# How discrete wall charges scatter an ion: predict, then calculate

An Ar$^+$ ion accelerated through 1000 V enters a contact hole of 50 nm diameter in an oxide and flies parallel to the wall. The wall carries single elementary charges of both signs, with zero mean charge. They still deflect the ion, by an angle that differs from one ion to the next. This guide derives the rms angle and then changes one condition at a time. At each **Predict** prompt, commit to a direction and a factor before reading on.

## The model and its conventions

The wall is treated as locally flat: a dielectric half-space of relative permittivity $k$, with vacuum on the ion's side. The ion has charge $e$ and kinetic energy $eV_i$. It travels a length $L$ at distance $b$ from the surface. Surface charges $+e$ and $-e$ are equally likely, their signs are independent, and their positions are uniformly random. Their areal number density $N$ counts both signs together.

Further premises are small angles, constant speed, a straight path for evaluating the forces, and $L\gg b$. The ion's own image force is left out at first and treated separately below. The angle $\theta$ is the normal velocity divided by the forward velocity, positive away from the wall.

The model system has these assumed values: $L$ = 200 nm, $b$ = 5 nm, $N$ = 10¹² cm$^{-2}$ and $k$ = 4. All angles below belong to this model.

## Building the result

**Step 1: the field of one surface charge.** On each side of the surface, take a radial field $A/r^2$ centred on the charge $q$. It has no normal component on the plane away from the charge, and its tangential component is continuous there, so the boundary conditions hold. Gauss's law over the two hemispheres gives

$$2\pi\varepsilon_0 A(1+k)=q,\qquad A=\frac{2}{k+1}\,\frac{q}{4\pi\varepsilon_0}.$$

The wall's polarization therefore multiplies the vacuum field by $2/(k+1)$.

**Step 2: the kick from one charge.** Let the charge $+e$ lie at lateral distance $y$ from the line on the wall directly beneath the path. The normal force, integrated over time with $dt=dx/v$, gives the momentum

$$\Delta p=\frac{2}{k+1}\,\frac{e^2}{4\pi\varepsilon_0 v}\int_{-\infty}^{\infty}\frac{b\,dx}{(x^2+y^2+b^2)^{3/2}}
=\frac{2}{k+1}\,\frac{e^2}{4\pi\varepsilon_0 v}\,\frac{2b}{b^2+y^2}.$$

Divide by the forward momentum $mv$ and use $mv^2=2eV_i$:

$$\theta_1(y)=\frac{2}{k+1}\,\frac{e}{4\pi\varepsilon_0V_i}\,\frac{b}{b^2+y^2}.$$

A charge $-e$ gives the opposite angle.

**Predict.** The signs are random. Should the kicks be added, or their squares?

**Step 3: the sum over charges.** For two kicks $\theta_a$ and $\theta_b$ with independent signs, the mean of the squared sum is $\theta_a^2+\theta_b^2$, because the cross term averages to zero. The same holds for every pair among many charges. So the squares add. With $L\gg b$, the charges beside the path number $NL\,dy$ in each strip of width $dy$, and

$$\langle\theta^2\rangle=NL\int_{-\infty}^{\infty}\theta_1^2\,dy,\qquad \int_{-\infty}^{\infty}\frac{b^2\,dy}{(b^2+y^2)^2}=\frac{\pi}{2b}.$$

The rms deflection is

$$\boxed{\theta_{\rm rms}=\frac{2}{k+1}\,\frac{e}{4\pi\varepsilon_0V_i}\sqrt{\frac{\pi NL}{2b}}}$$

For the model this is 0.457 mrad.

The strip $|y|<b$ supplies the fraction $\tfrac12+1/\pi$ of the variance, or 81.8 percent. On average it contains $2bNL$ = 20 charges. This gives a picture to reason with: **the rms angle is the size of one near kick times the square root of the number of near charges.**

## Change 1: double the accelerating voltage

The voltage rises from 1000 V to 2000 V. Everything else stays.

**Predict.** The ion's speed rises by $\sqrt2$. Does the angle fall by $\sqrt2$, by 2, or by 4?

*Reasoning.* The faster ion spends less time near each charge, so each momentum kick falls by $\sqrt2$. The forward momentum that the kick must turn rises by $\sqrt2$. The two effects multiply, and the number of near charges is unchanged. The angle should fall by a factor of 2.

*Calculation.* The boxed result contains $1/V_i$. The new angle is 0.228 mrad, which is 0.500 times the original.

## Change 2: move the ion away from the wall

The distance rises from 5 nm to 10 nm, with the wall still treated as flat.

**Predict.** The Coulomb force of a charge directly beneath the ion falls by 4 at closest approach. By how much does the rms angle fall?

*Reasoning.* There are three parts.

1. The force at closest approach scales as $1/b^2$.
2. The length over which it acts scales as $b$, so the kick from a charge directly beneath the path scales as $1/b$.
3. The near strip widens in proportion to $b$, so the number of near charges scales as $b$ and its square root as $\sqrt b$.

Together these give $b^{-1}\,b^{1/2}=b^{-1/2}$. Doubling the distance should lower the angle by $\sqrt2$.

*Calculation.* The new angle is 0.323 mrad, a ratio of 0.707. Each near charge acts more weakly, but more of them take part.

## Change 3: raise the wall's permittivity

Replace the wall by one with an assumed $k$ of 7, keeping the surface charges in number and position.

**Predict.** Is the angle multiplied by the ratio of the two permittivities, old over new?

*Reasoning.* A more polarizable wall screens each surface charge more strongly, so the angle falls. But half of the space around the charge is vacuum, which does not change. The field depends on the sum $k+1$, so the fall is weaker than $1/k$.

*Calculation.* The factor is

$$\frac{\theta_{\rm new}}{\theta_{\rm old}}=\frac{k_{\rm old}+1}{k_{\rm new}+1},$$

which equals 0.625. Scaling with $1/k$ would have given 0.571. The new angle is 0.285 mrad.

## Change 4: use a doubly charged ion

Send Ar$^{2+}$ through the same accelerating voltage of 1000 V.

**Predict.** The wall charges pull and push twice as hard. Does the angle double?

*Reasoning.* The force doubles, but so does the kinetic energy gained in the acceleration. The angle from a given force along a given path is inversely proportional to kinetic energy. The two factors cancel, so the predicted change is zero.

*Calculation.* For an ion of charge $Ze$, the force carries a factor $Z$ and $mv^2=2ZeV_i$. Hence $Z$ drops out of $\theta_1$, and the angle remains 0.457 mrad. The mass drops out as well, since it enters through $mv^2$.

The held condition matters. If the *kinetic energy* were the same for both ions, the factor $Z$ in the force would remain and the angle would double.

## Change 5: gather the charges into groups

Keep the number of elementary charges per area, but gather them in groups of four with equal sign. Each group is much smaller than $b$ and acts as a point charge $\pm4e$. The signs of different groups are independent.

**Predict.** The wall holds as many elementary charges as before. Does the scattering stay the same?

*Reasoning.* One group kicks four times as hard as one charge. There are a quarter as many groups, so the square root of their number is halved. The product is $4\times\tfrac12=2$.

*Calculation.* Replace $e$ by $4e$ for the wall charge and $N$ by $N/4$. The angle becomes 0.913 mrad, a ratio of 2. Scattering thus depends on how the charge is divided, as well as on how much there is.

## Change 6: look at a short stretch

Now ask for the angle gained within a stretch of 20 nm of the flight, with charges still covering the whole wall.

**Predict.** The boxed result says $\sqrt L$. The new length is 4 times $b$, so the premise $L\gg b$ is lost. Is the true angle of the model larger or smaller than the boxed result gives?

*Reasoning.* Charges near the ends now deliver part of their kick inside the stretch and part outside it. Splitting a kick lowers the sum of squares: if a fraction $f$ falls inside and $1-f$ outside, then $f^2+(1-f)^2<1$ for $0<f<1$. The angle gained within the stretch should be smaller than the boxed result.

*Calculation.* Compare the normal forces at two points of the path a distance $s$ apart. With $\mathbf r$ a position on the wall, their correlation contains

$$C(s)=\int \frac{b}{(r^2+b^2)^{3/2}}\,\frac{b}{(|\mathbf r-\mathbf s|^2+b^2)^{3/2}}\,d^2r=\frac{4\pi b}{(s^2+4b^2)^{3/2}}.$$

The integral follows from a property of harmonic functions. The kernel $P_b(r)=b/[2\pi(r^2+b^2)^{3/2}]$ carries boundary values on a plane to the height $b$ above it. Applying it twice carries them to $2b$, so the convolution of $P_b$ with itself is $P_{2b}$, and $C=4\pi^2P_{2b}$.

The angle is the normal force integrated along the path and divided by $2eV_i$. Its variance therefore contains

$$\int_0^L\!\!\int_0^L C(x-x')\,dx\,dx'=2\int_0^L(L-s)\,C(s)\,ds=\frac{2\pi}{b}\left(\sqrt{L^2+4b^2}-2b\right).$$

For $L\gg b$ the right side tends to $2\pi L/b$, which reproduces the boxed result. For any $L$, the boxed result holds with $L$ replaced by

$$L_{\rm eff}=\sqrt{L^2+4b^2}-2b<L.$$

For the short stretch, $L_{\rm eff}$ is 12.4 nm. The angle is 0.114 mrad, against 0.144 mrad from the boxed result. The predicted direction is confirmed. For the original 200 nm path, the same replacement multiplies the angle by 0.975.

In the opposite limit $L\ll b$, $L_{\rm eff}$ tends to $L^2/(4b)$. The angle then grows as $L$ instead of $\sqrt L$, because the force hardly changes along so short a path and its contributions add with one sign.

The full result leaves the line proportional to $L$ as the stretch grows and approaches the boxed result from below; the two limiting lines cross at $L=4b$, the short stretch of 20 nm considered above. Plotted is the rms angle gained within a stretch against its length, on logarithmic axes, with $V_i$ = 1000 V, $b$ = 5 nm, $N$ = 10¹² cm$^{-2}$ and $k$ = 4 held fixed.

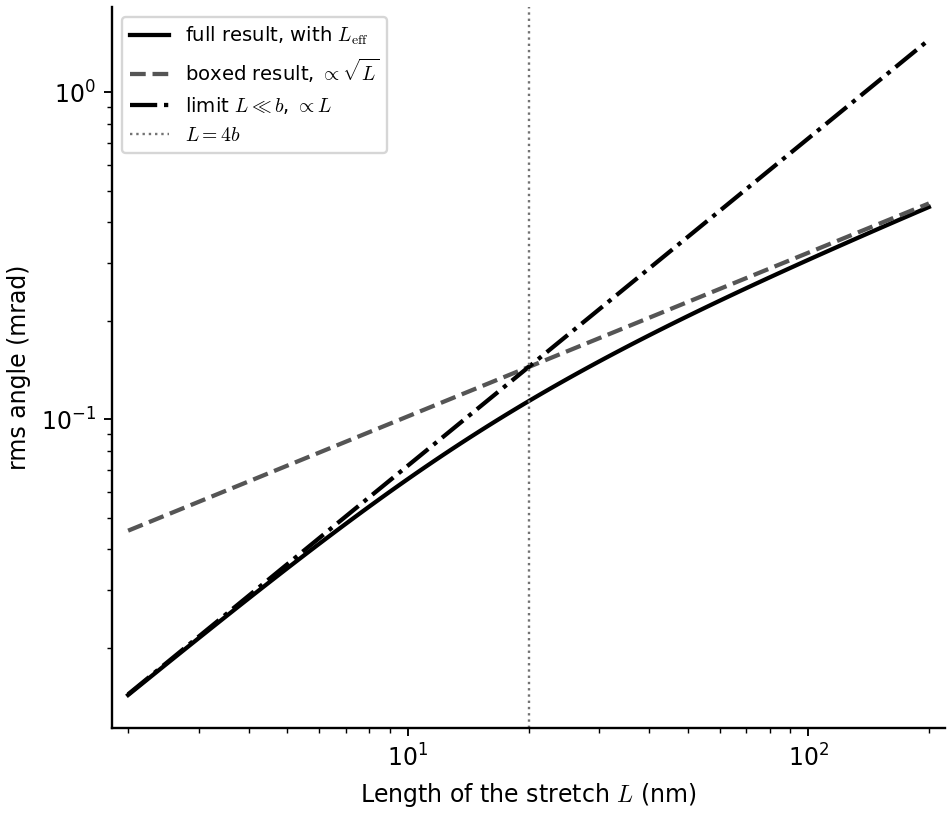

## Change 7: switch on the image force

The ion also polarizes the wall. An image charge $-e(k-1)/(k+1)$ at distance $2b$ from the ion represents the resulting force.

**Predict.** Does this force widen the spread of angles, or move all angles together?

*Reasoning.* The image force does not depend on the random surface charges. On the straight path it is the same for every ion at distance $b$. It moves the mean toward the wall and leaves the spread about that mean unchanged.

*Calculation.* The constant force acting over $L$ gives the mean angle

$$\bar\theta=-\frac{k-1}{k+1}\,\frac{eL}{32\pi\varepsilon_0V_ib^2}.$$

Its magnitude is 0.864 mrad, larger than the rms spread of 0.457 mrad. The boxed result is therefore the spread of the deflection, not its total size.

**Predict.** Which of the two is larger at 10 nm from the wall?

The mean falls as $1/b^2$ and the spread as $1/\sqrt b$. At the new distance the mean has magnitude 0.216 mrad and the spread is 0.323 mrad. The order has reversed.

**Check the straight path.** A kick received at $x$ shifts the ion at the exit by $(L-x)$ times its angle. Adding squares for $L\gg b$ gives an rms shift $\theta_{\rm rms}L/\sqrt3$, or 0.053 nm. The constant image force gives a shift $|\bar\theta|L/2$, or 0.086 nm. Each is less than a fiftieth of the original $b$, consistent with forces evaluated on a straight path.

## The responses side by side

| Changed condition | rms angle (mrad) | Ratio to original |
|---|---:|---:|
| Original model | 0.457 | 1 |
| Voltage doubled | 0.228 | 0.500 |
| Distance doubled | 0.323 | 0.707 |
| Permittivity raised to 7 | 0.285 | 0.625 |
| Ar$^{2+}$ at the same voltage | 0.457 | 1 |
| Equal charges in groups of four | 0.913 | 2 |

These rows use the boxed result, with its premise $L\gg b$.

## A final prediction

Double both the accelerating voltage and the distance from the wall. By what factor must $N$ rise to restore the original rms angle?

*Reasoning.* The higher voltage halves the angle, and the larger distance lowers it by a further $\sqrt2$. The charge density must make up a factor $2\sqrt2$. Since the angle grows as $\sqrt N$, the density must rise by the square of that factor.

*Calculation.* The condition $\sqrt{N_{\rm new}/N}=2\sqrt2$ gives $N_{\rm new}=8N$, or 8.00 × 10¹² cm$^{-2}$. Substitution in the boxed result returns 0.457 mrad, the original angle.